# Ligand partition between two metals after transmetalation

## Statement

A surface carries two kinds of binding site for one kind of ligand L. A fraction $f$ of the sites are of kind A and belong to one metal. The remaining fraction $1-f$ are of kind B and belong to a second metal. Transmetalation is the transfer of a ligand from one metal to the other,

$$\mathrm{L{-}B}+\mathrm{A}\;\rightleftharpoons\;\mathrm{L{-}A}+\mathrm{B},$$

where A and B standing alone denote empty sites. The equilibrium constant $K$ refers to the transfer from B to A, so that $K>1$ means that the ligand prefers A. The coverages $\theta_A$ and $\theta_B$ are the occupied fractions of the two kinds of site. The mean coverage $\theta$ is the number of ligands divided by the total number of sites.

Let $0<f<1$, $0<\theta<1$ and $0<K<\infty$. Under the premises listed below, the equilibrium coverages obey the law of mass action and the ligand balance,

$$K=\frac{\theta_A(1-\theta_B)}{\theta_B(1-\theta_A)},\tag{1}$$

$$\theta=f\theta_A+(1-f)\theta_B.\tag{2}$$

These equations have a unique solution with both coverages in $[0,1]$. The coverage $\theta_B$ is the root in $[0,1]$ of

$$(1-f)(K-1)\,\theta_B^2+\bigl[fK+1-f-\theta(K-1)\bigr]\theta_B-\theta=0,\tag{3}$$

and the coverage of the A sites follows from it as

$$\theta_A=\frac{K\theta_B}{1+(K-1)\theta_B}.\tag{4}$$

In closed form, for $K$ above, below or equal to 1,

$$\theta_B=\frac{2\theta}{1+(K-1)(f-\theta)+\sqrt D},\qquad
\theta_A=\frac{2\theta K}{1+(K-1)(f+\theta)+\sqrt D},\tag{5}$$

with

$$D=\bigl[K(f-\theta)+1-f-\theta\bigr]^2+4\theta(1-\theta)K.\tag{6}$$

## Premises

1. **Fixed sites.** There are $N$ distinguishable sites, $N_A=fN$ of kind A and $N_B=(1-f)N$ of kind B. These numbers do not change when ligands move.
2. **Single occupancy.** A site is empty or holds one intact ligand. A ligand occupies one site, and the ligands are identical.
3. **Independent sites.** All sites of one kind are equivalent. The energy levels of a site depend on whether it is occupied and do not depend on the occupation of other sites.
4. **Closed system in equilibrium.** The number of ligands $n=\theta N$ is fixed: none arrives, desorbs or decomposes while the partition is established. The ligands can reach all sites, and their arrangements follow the canonical distribution at temperature $T$.
5. **Large surface.** The limit $N\to\infty$ is taken at fixed $f$ and $\theta$. The leading correction for finite $N$ is derived separately.

Boltzmann's constant is written $k_B$, and logarithms are natural.

## Derivation

### Step 1. The weight of an occupied site

For a site of kind $i$ (A or B), let $q_i$ be the partition function of the occupied site divided by that of the empty site. Separating the ground-state energies gives

$$q_i=z_i\,e^{-\varepsilon_i/k_BT}.$$

Here $\varepsilon_i$ is the ground-state energy of the occupied site minus that of the empty site. The factor $z_i$ is the corresponding ratio of the sums over internal states, each measured from its own ground state.

Moving one ligand from a given B site to a given A site removes a factor $q_B$ from the statistical weight and supplies a factor $q_A$. We define

$$K=\frac{q_A}{q_B}=\frac{z_A}{z_B}\,e^{\Delta E/k_BT},\qquad \Delta E=\varepsilon_B-\varepsilon_A.\tag{7}$$

The energy $\Delta E$ is positive when A binds the ligand more strongly. The zero chosen for the energy of the ligand cancels in this difference. By premise 3, $K$ is independent of the coverages. Steps 2 to 4 show that this $K$ is the constant of Eq. (1).

### Step 2. Counting the arrangements

Suppose that $m$ ligands are on A sites, so that $n-m$ are on B sites. By premises 1 and 2, the occupied A sites can be chosen in $\binom{N_A}{m}$ ways and the occupied B sites in $\binom{N_B}{n-m}$ ways. By premise 3, each such arrangement has the weight $q_A^m q_B^{\,n-m}=q_B^nK^m$ relative to the empty surface. The canonical partition function, divided by that of the empty surface, is therefore

$$Z=q_B^{\,n}\sum_m w_m,\qquad w_m=\binom{N_A}{m}\binom{N_B}{n-m}K^m.\tag{8}$$

The sum runs from $m=\max(0,\,n-N_B)$ to $m=\min(N_A,\,n)$, the range in which neither kind of site holds a negative number of ligands or more than its capacity. By premise 4, the probability of finding $m$ ligands on A is $w_m$ divided by the sum of all the $w_m$.

### Step 3. The free energy of a partition

Put $x=m/N$. A given value of $x$ corresponds to the coverages

$$\theta_A=\frac{x}{f},\qquad \theta_B=\frac{\theta-x}{1-f},\tag{9}$$

which satisfy the balance (2) identically. The variable $x$ lies between $x_-=\max(0,\,\theta+f-1)$ and $x_+=\min(f,\,\theta)$. Since $f$ and $\theta$ lie strictly between 0 and 1, $x_-<x_+$.

Stirling's formula, applied to the three factorials of a binomial coefficient, gives

$$\ln\binom{M}{pM}=-M\,s(p)+O(\ln M),\qquad s(p)=p\ln p+(1-p)\ln(1-p),$$

uniformly for $0\le p\le1$, with $s(0)=s(1)=0$. Using this for both coefficients in Eq. (8) yields $\ln w_m=-N\varphi(x)+O(\ln N)$, where

$$\varphi(x)=f\,s(\theta_A)+(1-f)\,s(\theta_B)-x\ln K.\tag{10}$$

Apart from a term independent of $x$, $k_BT\varphi$ is the free energy per site. Its first two terms come from the entropy of arranging the ligands on each metal, and the last from the free energy of transfer.

### Step 4. The minimum and the law of mass action

The derivatives of $s$ are $s'(p)=\ln[p/(1-p)]$ and $s''(p)=1/[p(1-p)]$. From Eq. (9), $d\theta_A/dx=1/f$ and $d\theta_B/dx=-1/(1-f)$. The site fractions thus cancel in the first derivative of $\varphi$:

$$\varphi'(x)=\ln\frac{\theta_A}{1-\theta_A}-\ln\frac{\theta_B}{1-\theta_B}-\ln K.\tag{11}$$

A second differentiation gives

$$\varphi''(x)=\frac1{c_A}+\frac1{c_B}\equiv\frac1c,\qquad c_A=f\theta_A(1-\theta_A),\quad c_B=(1-f)\theta_B(1-\theta_B).\tag{12}$$

Both $c_A$ and $c_B$ are positive between $x_-$ and $x_+$, so $\varphi'$ increases strictly. As $x\to x_-$, either $\theta_A\to0$ or $\theta_B\to1$, and $\varphi'\to-\infty$. As $x\to x_+$, either $\theta_A\to1$ or $\theta_B\to0$, and $\varphi'\to+\infty$. Hence $\varphi'$ has a single zero $x_0$, which lies inside the interval and is the minimum of $\varphi$. Setting Eq. (11) to zero and exponentiating gives Eq. (1).

It remains to show that this minimum gives the mean coverages. Take any $\delta>0$. Because $\varphi$ is strictly convex, there is an $\eta>0$ such that $\varphi(x)\ge\varphi(x_0)+\eta$ whenever $|x-x_0|\ge\delta$. The sum (8) has at most $N+1$ terms, so the probability that $|x-x_0|\ge\delta$ is at most $\exp[-N\eta+O(\ln N)]$. This tends to zero under premise 5. Since $x$ is bounded, its mean tends to $x_0$, and the mean coverages satisfy Eqs. (1) and (2).

### Step 5. Reduction to a quadratic

Clearing the denominator of Eq. (1) gives $\theta_A(1-\theta_B)=K\theta_B(1-\theta_A)$. Collecting the terms in $\theta_A$,

$$\theta_A\,(1-\theta_B+K\theta_B)=K\theta_B.$$

The bracket equals $1+(K-1)\theta_B$. It is a weighted mean of the positive numbers 1 and $K$, and so it is positive for $0\le\theta_B\le1$. Division by it gives Eq. (4). The bracket is also at least $K\theta_B$, so Eq. (4) places $\theta_A$ in $[0,1]$ whenever $\theta_B$ is in $[0,1]$.

Insert Eq. (4) into the balance (2):

$$\theta=\frac{fK\theta_B}{1+(K-1)\theta_B}+(1-f)\theta_B.$$

Multiplication by the positive denominator neither adds nor removes a solution in $[0,1]$, and gives

$$\theta+\theta(K-1)\theta_B=fK\theta_B+(1-f)\theta_B+(1-f)(K-1)\theta_B^2.$$

Bringing all terms to the right-hand side and ordering them by powers of $\theta_B$ gives Eq. (3).

### Step 6. Selection of the root

Write Eq. (3) as $P(\theta_B)=0$, with

$$P(y)=ay^2+by-\theta,\qquad a=(1-f)(K-1),$$

$$b=fK+1-f-\theta(K-1)=1+(K-1)(f-\theta).$$

At the ends of the unit interval,

$$P(0)=-\theta<0,\qquad P(1)=a+b-\theta=K(1-\theta)>0.$$

The polynomial changes sign, so it has an odd number of roots in $(0,1)$, counted with multiplicity. Its degree is at most 2, so that number is one. The root is simple, and $P$ passes through it from negative to positive values, which means $P'(\theta_B)>0$.

For $K\ne1$ there is a second root. The product of the two roots is $-\theta/a$, so the second is $-\theta/(a\theta_B)$. For $K>1$ it is negative. For $K<1$ it is positive and, since it is not in $[0,1]$, greater than 1. In neither case is it a coverage.

### Step 7. The closed form

The discriminant of $P$ is $D=b^2+4a\theta$. Write $b=K(f-\theta)+(1-f+\theta)$ and order the terms by powers of $K$:

$$D=K^2(f-\theta)^2+2\bigl[(f-\theta)(1-f+\theta)+2\theta(1-f)\bigr]K+(1-f-\theta)^2.$$

The square bracket equals $(f-\theta)(1-f-\theta)+2\theta(1-\theta)$. Completing the square then gives Eq. (6), which shows that $D>0$.

For $a\ne0$ the roots are $y=(-b\pm\sqrt D)/2a$, and the slopes there are $P'(y)=2ay+b=\pm\sqrt D$. Step 6 requires a positive slope, which selects the upper sign for either sign of $a$. Since $(\sqrt D-b)(\sqrt D+b)=4a\theta$,

$$\theta_B=\frac{\sqrt D-b}{2a}=\frac{2\theta}{b+\sqrt D}.\tag{13}$$

The last form is the first of Eqs. (5). It also holds for $K=1$: then $a=0$, $b=1$ and $D=1$, and both it and Eq. (3) give $\theta_B=\theta$.

Substituting Eq. (13) into Eq. (4) gives $\theta_A=2\theta K/[b+\sqrt D+2(K-1)\theta]$. With $b+2(K-1)\theta=1+(K-1)(f+\theta)$, this is the second of Eqs. (5). The statement is proved.

## Consequences

### Order and symmetry

The difference of the coverages can be written $\theta_A(1-\theta_B)-\theta_B(1-\theta_A)$. By Eq. (1),

$$\theta_A-\theta_B=(K-1)\,\theta_B(1-\theta_A).$$

Since $\theta$ is a weighted mean of the two coverages, $K>1$ implies $\theta_A>\theta>\theta_B$, and $K<1$ implies the reverse order.

Equations (1) and (2) keep their form when the names A and B are exchanged together with $f\to1-f$ and $K\to1/K$. They also keep it when every coverage is replaced by its complement together with $K\to1/K$. Because the solution is unique,

$$\theta_A(f,K,\theta)=\theta_B(1-f,\,1/K,\,\theta),\qquad 1-\theta_B(f,K,\theta)=\theta_B(f,\,1/K,\,1-\theta).\tag{14}$$

### Response to binding strength and to ligand removal

Take the differential of the logarithm of Eq. (1) at fixed $f$. With $dx=f\,d\theta_A$ and $d\theta-dx=(1-f)\,d\theta_B$,

$$d\ln K=\frac{dx}{c_A}-\frac{d\theta-dx}{c_B}.$$

Solving for $dx$, with $c$ from Eq. (12), gives

$$f\,d\theta_A=c\,d\ln K+r\,d\theta,\qquad (1-f)\,d\theta_B=-c\,d\ln K+(1-r)\,d\theta,\qquad r=\frac{c_A}{c_A+c_B}.\tag{15}$$

A rise in $K$ at fixed $\theta$ moves ligands from B to A. Since $0<r<1$, both coverages increase strictly with $\theta$.

Let ligands be removed in small portions, with $f$ and $K$ unchanged and equilibrium restored after each portion. The A sites then lose the fraction $r$ of a portion and the B sites the fraction $1-r$. This holds whichever metal the ligands leave from, because the restored state is fixed by $f$, $K$ and $\theta$.

The mean coverage that leaves a prescribed coverage on A follows without a quadratic. Equation (1) gives $\theta_B=\theta_A/[\theta_A+K(1-\theta_A)]$, and Eq. (2) becomes

$$\theta=f\theta_A+\frac{(1-f)\,\theta_A}{\theta_A+K(1-\theta_A)}.\tag{16}$$

### Share of the ligands on each metal

The fraction of all ligands that is bound to A is $S=f\theta_A/\theta$. Inserting Eqs. (2) and (4) and cancelling $\theta_B$,

$$S=\frac{fK}{fK+(1-f)\bigl[1+(K-1)\theta_B\bigr]}.\tag{17}$$

As $\theta\to0$, $\theta_B$ tends to zero and the share tends to

$$S_0=\frac{fK}{fK+1-f}.\tag{18}$$

In this dilute limit each metal receives ligands in proportion to its number of sites times its weight $q_i$. For $K>1$ the denominator of Eq. (17) grows with $\theta_B$, so $S$ falls steadily below $S_0$ as the surface fills.

### Strong preference for one metal

Let $K\to\infty$ at fixed $f$ and $\theta$, and let $\simeq$ mean that the ratio of the two sides tends to 1. There are three cases.

**Fewer ligands than A sites, $\theta<f$.** Both $b$ and $\sqrt D$ grow as $K(f-\theta)$. Equations (13) and (2) give

$$\theta_B\simeq\frac{\theta}{K(f-\theta)},\qquad \theta_A\to\frac{\theta}{f}.$$

**More ligands than A sites, $\theta>f$.** Both $-b$ and $\sqrt D$ grow as $K(\theta-f)$. The first form of Eq. (13) gives the limit of $\theta_B$, and Eq. (4), written as $1-\theta_A=(1-\theta_B)/[1+(K-1)\theta_B]$, gives the empty fraction of A:

$$\theta_B\to\frac{\theta-f}{1-f},\qquad 1-\theta_A\simeq\frac{1-\theta}{K(\theta-f)}.$$

**Equal numbers, $\theta=f$.** Here $b=1$ and $D=1+4f(1-f)(K-1)$, and the balance reads $f(1-\theta_A)=(1-f)\theta_B$. Therefore

$$\theta_B\simeq\sqrt{\frac{f}{(1-f)K}},\qquad 1-\theta_A\simeq\sqrt{\frac{1-f}{fK}}.$$

The coverages thus approach their limits as $K^{-1/2}$ when ligands and A sites are equal in number, and as $K^{-1}$ otherwise. The corresponding results for $K\to0$ follow from the first of Eqs. (14).

### A finite number of sites

Drop premise 5 and let angle brackets denote averages with the weights (8). The ratio of successive binomial coefficients gives

$$(m+1)(N_B-n+m+1)\,w_{m+1}=K\,(N_A-m)(n-m)\,w_m.$$

Sum this relation over $m$. The product $m(N_B-n+m)$ vanishes at the lowest allowed $m$ and $(N_A-m)(n-m)$ at the highest, so both sums extend over the whole range:

$$\langle m(N_B-n+m)\rangle=K\,\langle(N_A-m)(n-m)\rangle.$$

Each average equals the product of the means of its two factors plus the variance $\sigma^2$ of $m$. With the mean coverages $\bar\theta_A=\langle m\rangle/N_A$ and $\bar\theta_B=(n-\langle m\rangle)/N_B$,

$$\bar\theta_A(1-\bar\theta_B)-K\bar\theta_B(1-\bar\theta_A)=\frac{(K-1)\,\sigma^2}{N_AN_B}.\tag{19}$$

For large $N$, Laplace's method applies at the interior minimum $x_0$. By Eq. (12), $w_m$ is proportional there to $\exp[-(m-Nx_0)^2/(2Nc)]$, so $\sigma^2\simeq Nc$.

By Eq. (11), the left side of Eq. (19) is the function $\theta_A(1-\theta_B)[1-e^{-\varphi'(x)}]$ taken at $x=\langle m\rangle/N$. This function vanishes at $x_0$ and has the slope $\theta_A(1-\theta_B)/c$ there. Linearising about $x_0$ and dividing the shift of $x$ by $f$ gives, to first order in $1/N$,

$$\bar\theta_A-\theta_A=\frac{(K-1)\,c^2}{N f^2(1-f)\,\theta_A(1-\theta_B)}.\tag{20}$$

The coverages and $c$ on the right are those of the infinite surface.

## Numerical illustration: cyclopentadienyl on Ni adatoms and Pt

Consider a model surface that obeys premises 1 to 5, with cyclopentadienyl (Cp) as the ligand. An A site is an isolated Ni adatom that can hold one Cp. A B site is a patch of the Pt surface, free of Ni, that can hold one Cp. The adatoms make up the fraction $f$ = 0.1 of all sites, and the temperature is 500 K.

Each Ni atom is taken to have arrived with two ligands, as NiCp₂, and at first no ligand has left the surface. Then $n=2N_A$ and $\theta=2f$ = 0.20. By premise 2, at least half of the ligands have passed to Pt.

The transfer energy is assumed to be $\Delta E$ = 0.15 eV in favour of Ni, and the ratio of internal factors is assumed to be $z_A/z_B$ = 1. All results below rest on these two assumed parameters and are properties of the model, not measured properties of Ni or Pt.

**The initial partition.** Equation (7) gives $K$ = 32.5. The coefficients of the quadratic are $a$ = 28.4 and $b$ = −2.15, and the discriminant is $D$ = 27.3. The root in $[0,1]$ is $\theta_B$ = 0.130, and the rejected root is −0.0542. Equation (4) gives $\theta_A$ = 0.829.

Thus 17.1 % of the adatoms are bare. Although a Ni site is much more likely to be occupied than a Pt site, Pt holds 58.5 % of all the ligands.

Equation (12) gives $c$ = 0.0124. By Eqs. (7) and (15), the sensitivity of the Ni coverage to the assumed energy is $\partial\theta_A/\partial\Delta E=c/(fk_BT)$ = 2.88 per eV.

For a closed domain of 500 sites with 50 adatoms and 100 ligands, direct summation of Eq. (8) gives $\bar\theta_A$ = 0.8308, against 0.8294 for the infinite surface. The difference is 0.0015, and Eq. (20) gives 0.0015.

**Removal of ligands.** The table follows the same surface as ligands are removed at constant temperature, with equilibrium restored at each stage.

| Mean coverage $\theta$ | $\theta_A$ (Ni) | $\theta_B$ (Pt) | Share on Ni, $S$ | Fraction of a further loss borne by Ni, $r$ |
|---|---|---|---|---|
| 0.20 | 0.829 | 0.130 | 0.415 | 0.122 |
| 0.15 | 0.748 | 0.0836 | 0.499 | 0.215 |
| 0.10 | 0.601 | 0.0443 | 0.601 | 0.386 |
| 0.05 | 0.352 | 0.0164 | 0.704 | 0.611 |
| 0.01 | 0.0770 | 0.00256 | 0.770 | 0.756 |

The first ligands removed come mostly from the population on Pt. Removing half of all the ligands lowers the Pt coverage from 0.130 to 0.0443, while more than half of the adatoms still carry a ligand. The remaining ligands are increasingly concentrated on Ni, and the share $S$ rises toward the dilute limit $S_0$ = 0.783 of Eq. (18).

To bring the Ni coverage down to $\theta_A$ = 0.1, Eq. (16) requires a mean coverage of 0.0131. In this model, leaving 90 % of the adatoms bare therefore takes the removal of 93.5 % of the ligands that arrived with them.

The coverages $\theta_A$ and $\theta_B$ of Eq. (5) are plotted against the mean coverage for $f$ = 0.1 and $K$ = 32.5, together with their limits for $K\to\infty$; removal of ligands carries the surface to the left from $\theta$ = 0.20. In the limit, Pt empties completely before Ni loses a ligand, and the two regimes meet in a corner at $\theta=f$. At the finite $K$ the corner is rounded off, and at $\theta=f$ the Ni coverage has already fallen to 0.601 while Pt still has a coverage of 0.0443.

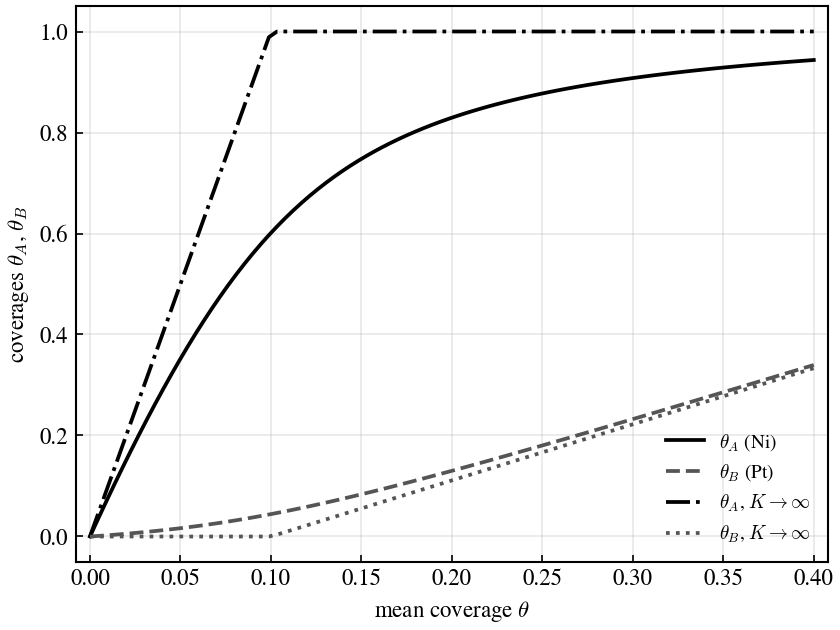

